\section{What the late-time line contains}

Copper enters a dielectric cap film at one face and leaves at the other. The amount $Q(t)$ that has left per unit area approaches a straight line in time. This line does not pass through the origin: it meets the time axis at the time lag
\begin{equation}
t_L=\frac{L^2}{6D},
\label{eq:lag}
\end{equation}
where $L$ is the film thickness and $D$ the diffusivity of copper in the film. The derivation first balances a weighted copper content of the film, which gives $Q$ without an integral over the exit flux. It then solves for the transient, which shows how late a reading must be taken.

\section{Premises and conventions}

The coordinate $x$ runs from the entry face, $x=0$, to the exit face, $x=L$. The concentration $C(x,t)$ counts copper atoms per volume of film, and the flux $J$ is positive towards the exit. The premises are as follows.
\begin{enumerate}
\item Transport is one-dimensional and follows Fick's law, $J=-D\,\partial C/\partial x$, with $D$ independent of position, time and concentration. The temperature is constant. There is no drift in an electric field, no trapping and no reaction.
\item The film is initially empty: $C(x,t)\to 0$ as $t\to 0$ at every interior point.
\item For $t>0$ the entry face is held at $C(0,t)=C_0$. This is the concentration just inside the film, not that in the copper line.
\item The exit is a perfect sink: $C(L,t)=0$.
\item $C$ is bounded, and for $t>0$ it is smooth up to both faces.
\end{enumerate}
Conservation of copper together with Fick's law gives
\begin{equation}
\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2}.
\label{eq:diff}
\end{equation}
The transmitted amount per area is
\begin{equation}
Q(t)=\int_0^t J(L,t')\,dt' .
\label{eq:Q}
\end{equation}

\section{A balance that gives the transmitted amount}

Weight each atom in the film by its distance from the entry face and define
\begin{equation}
M(t)=\int_0^L x\,C(x,t)\,dx .
\label{eq:M}
\end{equation}
Differentiate with respect to time, insert (\ref{eq:diff}), and integrate by parts once:
\begin{equation}
\frac{dM}{dt}=D\int_0^L x\,\frac{\partial^2 C}{\partial x^2}\,dx
=D L\left.\frac{\partial C}{\partial x}\right|_{x=L}
-D\int_0^L\frac{\partial C}{\partial x}\,dx .
\end{equation}
The first term on the right is $-L\,J(L,t)$ by Fick's law. The second is $-D\,[C(L,t)-C(0,t)]=DC_0$ by the two face conditions. Hence
\begin{equation}
\frac{dM}{dt}=DC_0-L\,J(L,t).
\label{eq:balance}
\end{equation}
Integrate from a small positive time to $t$, then let the small time go to zero. Because $C$ is bounded and vanishes at each interior point in this limit, dominated convergence gives $M\to 0$ at the lower end. Therefore
\begin{equation}
Q(t)=\frac{DC_0}{L}\,t-\frac{M(t)}{L}.
\label{eq:exactQ}
\end{equation}
This holds at every $t>0$ under the stated premises. The offset of the late-time line is thus fixed by the value that $M$ reaches in the steady state.

\section{The transient and its decay}

The steady profile satisfies $d^2C_s/dx^2=0$ with the same face values, so
\begin{equation}
C_s(x)=C_0\left(1-\frac{x}{L}\right).
\end{equation}
Let $u=C_s-C$ be the part of the profile still missing. It obeys (\ref{eq:diff}) and vanishes at both faces. Its sine coefficients are
\begin{equation}
b_n(t)=\frac{2}{L}\int_0^L u(x,t)\,\sin\frac{n\pi x}{L}\,dx,\qquad n=1,2,\dots
\end{equation}
Differentiate in time, replace $\partial u/\partial t$ by $D\,\partial^2u/\partial x^2$, and integrate by parts twice. The first boundary term vanishes because the sine is zero at the faces, the second because $u$ is zero there. What remains is
\begin{equation}
\frac{db_n}{dt}=-\frac{n^2\pi^2D}{L^2}\,b_n .
\end{equation}
Since the film starts empty, $u\to C_s$ as $t\to0$, and dominated convergence gives the initial coefficient
\begin{equation}
b_n(0)=\frac{2C_0}{L}\int_0^L\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx=\frac{2C_0}{n\pi}.
\end{equation}
The concentration for $t>0$ is therefore
\begin{equation}
C(x,t)=C_0\left(1-\frac{x}{L}\right)-\sum_{n=1}^{\infty}\frac{2C_0}{n\pi}\,
\sin\frac{n\pi x}{L}\;e^{-n^2\pi^2Dt/L^2}.
\label{eq:C}
\end{equation}
The exponentials make this series and its derivatives converge uniformly in $x$ at any fixed $t>0$, so it may be integrated and differentiated term by term.

To obtain $M(t)$, two integrals are needed:
\begin{equation}
\int_0^L x\left(1-\frac{x}{L}\right)dx=\frac{L^2}{6},\qquad
\int_0^L x\,\sin\frac{n\pi x}{L}\,dx=-\frac{(-1)^nL^2}{n\pi}.
\end{equation}
They give
\begin{equation}
M(t)=\frac{C_0L^2}{6}+\frac{2C_0L^2}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\,e^{-n^2\pi^2Dt/L^2}.
\label{eq:Mt}
\end{equation}
As $t\to0$ the sum tends to $\sum(-1)^n/n^2=-\pi^2/12$, and $M$ tends to zero, as the empty film requires.

\section{The time lag}

Insert (\ref{eq:Mt}) into (\ref{eq:exactQ}):
\begin{equation}
Q(t)=\frac{DC_0}{L}\left(t-\frac{L^2}{6D}\right)+\delta(t),
\label{eq:full}
\end{equation}
\begin{equation}
\delta(t)=-\frac{2C_0L}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\,e^{-n^2\pi^2Dt/L^2}.
\label{eq:delta}
\end{equation}
Written out, $\delta$ is an alternating series whose first term is positive and whose terms decrease in size. Its value therefore lies between zero and its first term:
\begin{equation}
0<\delta(t)<\frac{2C_0L}{\pi^2}\,e^{-\pi^2Dt/L^2}.
\label{eq:bound}
\end{equation}
So $\delta\to0$ as $t\to\infty$, and the transmitted amount approaches the line
\begin{equation}
Q_\infty(t)=\frac{DC_0}{L}\left(t-\frac{L^2}{6D}\right).
\label{eq:line}
\end{equation}
Its zero is the time lag (\ref{eq:lag}). With $L$ known, the intercept gives $D=L^2/(6t_L)$. The slope $DC_0/L$ is the steady flux and then gives $C_0$.

The transmitted amount curves upwards from zero and approaches the line from above, and it is already positive at $t=t_L$, where the line crosses zero. The plot shows $Q$ from (\ref{eq:full}) and $Q_\infty$ from (\ref{eq:line}), both divided by $C_0L$, against $t/t_L$. In these units the two curves are the same for all values of $L$, $D$ and $C_0$.

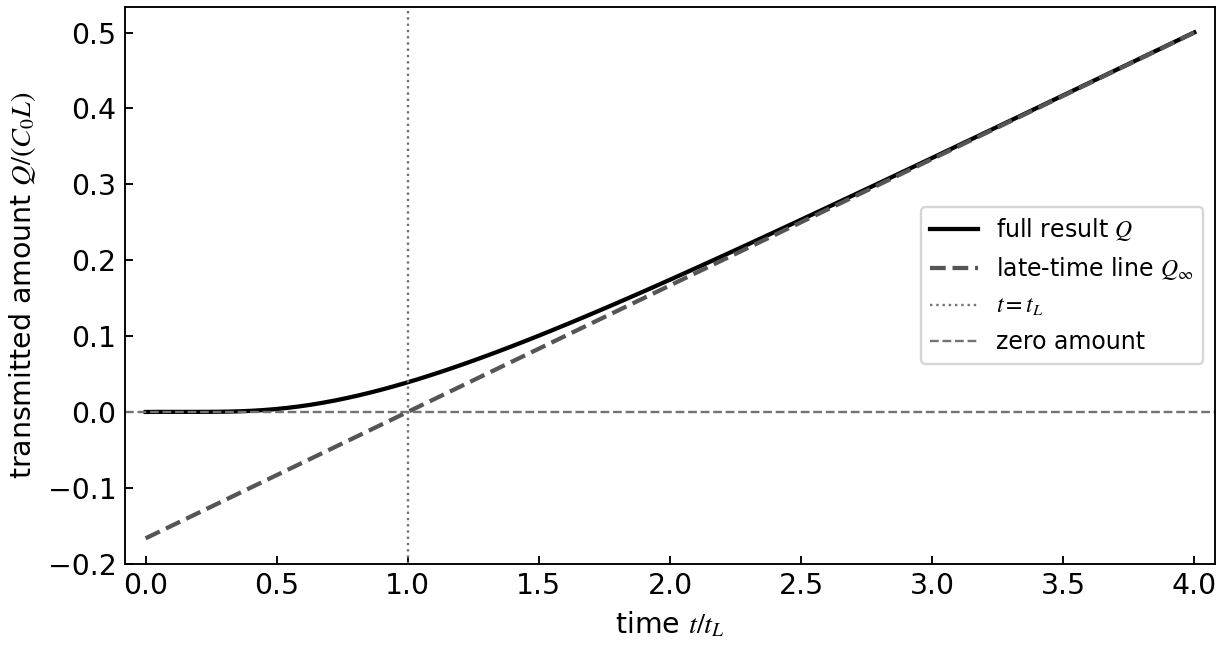

\section{Reading the result correctly}

\paragraph{Calibration.} Multiplying every reading of $Q$ by the same unknown factor changes the slope but not the zero of the line. The value of $D$ therefore needs no absolute calibration of the copper count, whereas $C_0$ does. A constant background added to $Q$ does shift the zero and must be subtracted first.

\paragraph{The lag is not a copper-free period.} Differentiating (\ref{eq:C}) at the exit gives
\begin{equation}
J(L,t)=\frac{DC_0}{L}\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2Dt/L^2}\right].
\label{eq:J}
\end{equation}
At $t=t_L$ the exponents become $-n^2\pi^2/6$, and the exit flux is already 61.7 percent of its steady value. A limit on transmitted copper must be checked with (\ref{eq:full}), not with $t_L$ alone.

\paragraph{How late is late.} At $t=4t_L$ the line has reached $C_0L/2$. By (\ref{eq:bound}), the true amount then exceeds the line by less than 0.056 percent of the line's value.

\paragraph{Direction of the error.} The sum in (\ref{eq:J}) alternates with decreasing terms and starts with a negative one, so $J(L,t)<DC_0/L$. Thus $d\delta/dt=J(L,t)-DC_0/L<0$: the excess $\delta$ falls with time. Now draw a straight line through two points of the curve $Q(t)$. It equals $Q_\infty$ plus the straight line through the two values of $\delta$, which slopes downwards and is positive at all times before the first reading. Since $Q$ is positive and rising, the zero of the drawn line lies before the first reading. At that zero $Q_\infty$ is negative, so the zero comes earlier than $t_L$. If the apparent intercept is positive, readings taken too early therefore make $D$ look too large.

\paragraph{Entry side.} The amount $Q_{\rm in}$ that has entered exceeds $Q$ by the film content, which tends to $\int_0^L C_s\,dx=C_0L/2$. Adding this to (\ref{eq:line}) gives
\begin{equation}
Q_{\rm in}(t)\to\frac{DC_0}{L}\left(t+\frac{L^2}{3D}\right).
\end{equation}
An uptake measurement thus has its intercept at $-L^2/(3D)$, with a different sign and a different factor. The side on which copper is counted must be known before an intercept is converted to $D$.

\section{Numerical illustration: copper through a cap film}

Take a model SiCN cap of thickness 20 nm at 650 K. Copper covers the entry face, and a collector at the exit face meets the perfect-sink premise. The following readings are invented for this model, so the results describe the model and not a measured SiCN film. The collector holds 1.16 × 10¹² copper atoms per cm$^2$ after 30000 s and 2.66 × 10¹² per cm$^2$ after 60000 s.

\paragraph{Slope and intercept.} Denote the readings by $(t_a,Q_a)$ and $(t_b,Q_b)$. The line through them has slope and zero
\begin{equation}
J_s=\frac{Q_b-Q_a}{t_b-t_a},\qquad t_i=t_a-\frac{Q_a}{J_s}.
\label{eq:fit}
\end{equation}
The slope is 5.00 × 10⁷ cm$^{-2}$\,s$^{-1}$, and the intercept is 6800 s.

\paragraph{Diffusivity and entry concentration.} Identifying $t_i$ with $t_L$ and $J_s$ with $DC_0/L$ gives
\begin{equation}
D=\frac{L^2}{6t_i},\qquad C_0=\frac{J_sL}{D}.
\end{equation}
The diffusivity is 9.80 × 10⁻¹⁷ cm$^2$\,s$^{-1}$, and the entry concentration is 1.02 × 10¹⁸ cm$^{-3}$.

\paragraph{Were the readings late enough?} For a film with these values, (\ref{eq:bound}) limits the excess over the line at the first reading to 2.9 × 10⁸ cm$^{-2}$. The readings are taken as rounded to the nearest 10¹⁰ cm$^{-2}$. The excess is smaller than this rounding step, and at the second reading it is smaller still.

\paragraph{Effect of rounding.} Each reading may be off by half a rounding step. By (\ref{eq:fit}), $t_i$ falls when $Q_a$ rises and rises when $Q_b$ rises, so its extremes occur when the two errors have opposite signs. The intercept then lies between 6540 s and 7050 s. With the excess $\delta$ set to zero, the diffusivity lies between 9.45 × 10⁻¹⁷ and 1.02 × 10⁻¹⁶ cm$^2$\,s$^{-1}$.

\paragraph{Copper transmitted during the lag.} At $t=t_L$ the line is at zero, so (\ref{eq:full}) reduces to $Q(t_L)=\delta(t_L)$. For this model cap, 7.97 × 10¹⁰ copper atoms per cm$^2$ have already crossed the film by then.